\section*{Appendix: Sliding speed in rotary single-side polishing}

\subsection*{Kinematics}

A rigid platen turns at constant angular velocity $\Omega_p\neq0$ about a fixed axis. A rigid wafer of radius $R$ turns with its head at constant $\Omega_c\neq0$ about a parallel fixed axis through the wafer centre. Both rates refer to the laboratory frame and are positive anticlockwise about $\hat{\mathbf z}$. The vector $\mathbf e$, of length $e>0$, leads from the platen axis to the wafer centre, and the pad covering the platen has a radius of at least $e+R$. At position $\mathbf r$ from the wafer centre, the pad moves relative to the wafer with velocity
\begin{equation}
\mathbf v=\Omega_p\hat{\mathbf z}\times(\mathbf e+\mathbf r)-\Omega_c\hat{\mathbf z}\times\mathbf r
=\hat{\mathbf z}\times\left[\Omega_p\mathbf e+(\Omega_p-\Omega_c)\mathbf r\right].
\end{equation}
For $\Omega_c=\Omega_p$ the position drops out: every wafer point slides at the speed $|\Omega_p|e$.

For unequal rates define
\begin{equation}
a=|\Omega_p|e,\qquad b=|\Omega_p-\Omega_c|r,\qquad x=b/a,
\end{equation}
and measure the polar angle $\theta$ of $\mathbf r$ from the fixed direction of $\Omega_p(\Omega_p-\Omega_c)\mathbf e$. For a point of the wafer, $\theta$ advances at the rate $\Omega_c$, and the speed is
\begin{equation}
v(\theta)=\sqrt{a^2+b^2+2ab\cos\theta}=a\,|1+x\exp(i\theta)|.
\label{eq:speed}
\end{equation}
For $x<1$, multiplying the binomial series of $[1+x\exp(i\theta)]^{1/2}$ by its complex conjugate gives
\begin{equation}
\frac{v}{a}=\sum_{m,n\ge0}c_mc_n\,x^{m+n}\cos[(m-n)\theta],\qquad c_n=\binom{1/2}{n},
\label{eq:series}
\end{equation}
with $c_0=1$, $c_1=1/2$, $c_2=-1/8$ and $c_3=1/16$.

\subsection*{The three-site ring}

Take $0<x<1$ and replace the circle of radius $r$ by $N$ equally spaced sites with orientation $\varphi$. Their mean speed is
\begin{equation}
V_N(\varphi)=\frac1N\sum_{j=0}^{N-1}v\!\left(\varphi+\frac{2\pi j}{N}\right).
\end{equation}
The sum over sites removes every term of Eq.~\eqref{eq:series} in which $m-n$ is not a multiple of $N$. One site retains the first-order term $x\cos\varphi$. Two sites cancel it, but their second-order term $x^2(1-\cos2\varphi)/4$ depends on orientation: $V_2(0)=a$, whereas $V_2(\pi/2)=\sqrt{a^2+b^2}$. Three sites give
\begin{equation}
\frac{V_3(\varphi)}{a}=1+\frac{x^2}{4}+\frac{x^3}{8}\cos3\varphi+\frac{x^4}{64}+O(x^5).
\label{eq:three}
\end{equation}
This is therefore the smallest such ring whose leading excess speed is independent of orientation. Placing one site at the fastest or at the slowest point of the circle yields the closed forms
\begin{equation}
V_+=V_3(0),\quad V_-=V_3(\pi/3),\qquad
V_\pm=\frac{a\pm b+2\sqrt{a^2+b^2\mp ab}}{3}.
\label{eq:pm}
\end{equation}

These are the extremes of $V_3$. To prove it, write $v=af(u)$ with $u=\cos\theta$ and $f(u)=(1+x^2+2xu)^{1/2}$. The three site values $u_j$ are the roots of $4u^3-3u=t$, where $t=\cos3\varphi$, and are distinct for $|t|<1$. Differentiating the roots with respect to $t$ and applying the mean-value theorem for divided differences gives
\begin{equation}
\frac{dV_3}{dt}=\frac{a}{12}\sum_j\frac{f'(u_j)}{\prod_{l\neq j}(u_j-u_l)}
=\frac{a}{24}f'''(\xi)=\frac{a\,x^3}{8\,(1+x^2+2x\xi)^{5/2}}>0
\end{equation}
for some $\xi$ between $-1$ and $1$. Hence $V_3$ rises monotonically from $V_-$ at $t=-1$ to $V_+$ at $t=1$.

\subsection*{Comparison with the turn average}

In one head turn each site covers the circle at a uniform rate, so the time average of $V_3$ equals the turn-averaged speed $\bar v$ of any point at radius $r$. Equation~\eqref{eq:speed} can be written $v^2=(a+b)^2-4ab\sin^2(\theta/2)$. Substituting $\psi=\theta/2$ gives, for any $b\ge0$,
\begin{equation}
\bar v=\frac{1}{2\pi}\int_0^{2\pi}v\,d\theta=\frac{2}{\pi}(a+b)E(k),\qquad k^2=\frac{4ab}{(a+b)^2},
\label{eq:general}
\end{equation}
where $E(k)=\int_0^{\pi/2}(1-k^2\sin^2\psi)^{1/2}\,d\psi$ is the complete elliptic integral of the second kind with modulus $k$. For $x<1$ the average selects the terms $m=n$ of Eq.~\eqref{eq:series}:
\begin{equation}
\frac{\bar v}{a}=\sum_{n\ge0}c_n^2x^{2n}=1+\frac{b^2}{4a^2}+\frac{b^4}{64a^4}+O(x^6).
\label{eq:penalty}
\end{equation}
All terms are positive, so a mismatch of either sign raises the mean speed away from the centre. The three-site ring reproduces the leading penalty $b^2/(4a^2)$ at every orientation and brackets the full result, $V_-<\bar v<V_+$. In the midpoint of the bracket the odd multiples of $3\theta$ cancel, leaving
\begin{equation}
\frac{V_++V_-}{2}-\bar v=2c_6\,a\,x^6+O(ax^8)=-\frac{21}{512}\,a\,x^6+O(ax^8).
\end{equation}

The three-site extremes $V_-$ and $V_+$ merge with the turn average at small $x$ and spread to either side of it as $x$ grows, as the figure shows for the fractional excess over $a$, which depends on $x$ alone. The leading penalty $x^2/4$ stays close below the turn average throughout: even as $x\to1$ it gives 25 percent, against the full 27.3 percent.

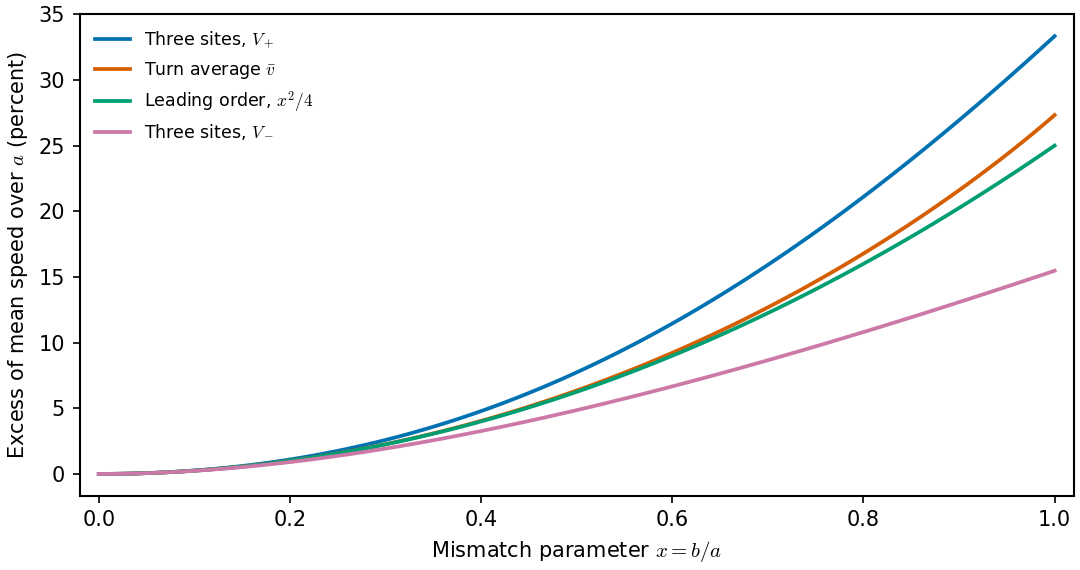

\subsection*{Numerical example}

Consider a silicon wafer of diameter 300 mm whose head turns 5 percent slower than the platen. The model polisher has an assumed offset of 200 mm and an assumed platen rate of 1 revolution per second. Then $a$ is 1.26 m/s, and at the rim $b$ is 0.0471 m/s and $x$ is 0.0375. The table lists the fractional excess over $a$ in parts per million.

\begin{center}
\begin{tabular}{lrr}
\hline
Speed & $r=R/2$ & $r=R$ \\
\hline
Three sites, $V_-$ & 87.07 & 345.00 \\
Three sites, $V_+$ & 88.72 & 358.18 \\
Midpoint, $(V_++V_-)/2$ & 87.89 & 351.59 \\
Turn average, Eq.~\eqref{eq:general} & 87.89 & 351.59 \\
Leading order, $a(1+x^2/4)$ & 87.89 & 351.56 \\
\hline
\end{tabular}
\end{center}

The instantaneous rim speed swings by 3.75 percent to either side of $a$, while its turn average exceeds $a$ by 0.0352 percent.

Assume finally Preston's law, a removal rate proportional to pressure times sliding speed, with pressure and coefficient uniform and constant. After a whole number of head turns the removed depth $D$ obeys
\begin{equation}
\frac{D(r)}{D(0)}=\frac{\bar v}{a}=1+\left(\frac{\delta\,r}{2e}\right)^2+O(x^4),\qquad
\delta=\left|1-\frac{\Omega_c}{\Omega_p}\right|.
\end{equation}
For an assumed central removal of 1000 nm, the model wafer loses 0.352 nm more at the rim than at the centre. An initially flat face thus becomes convex, with a profile that is parabolic to leading order. To that order, halving the mismatch or doubling the offset divides the centre-to-rim difference by four at fixed central removal.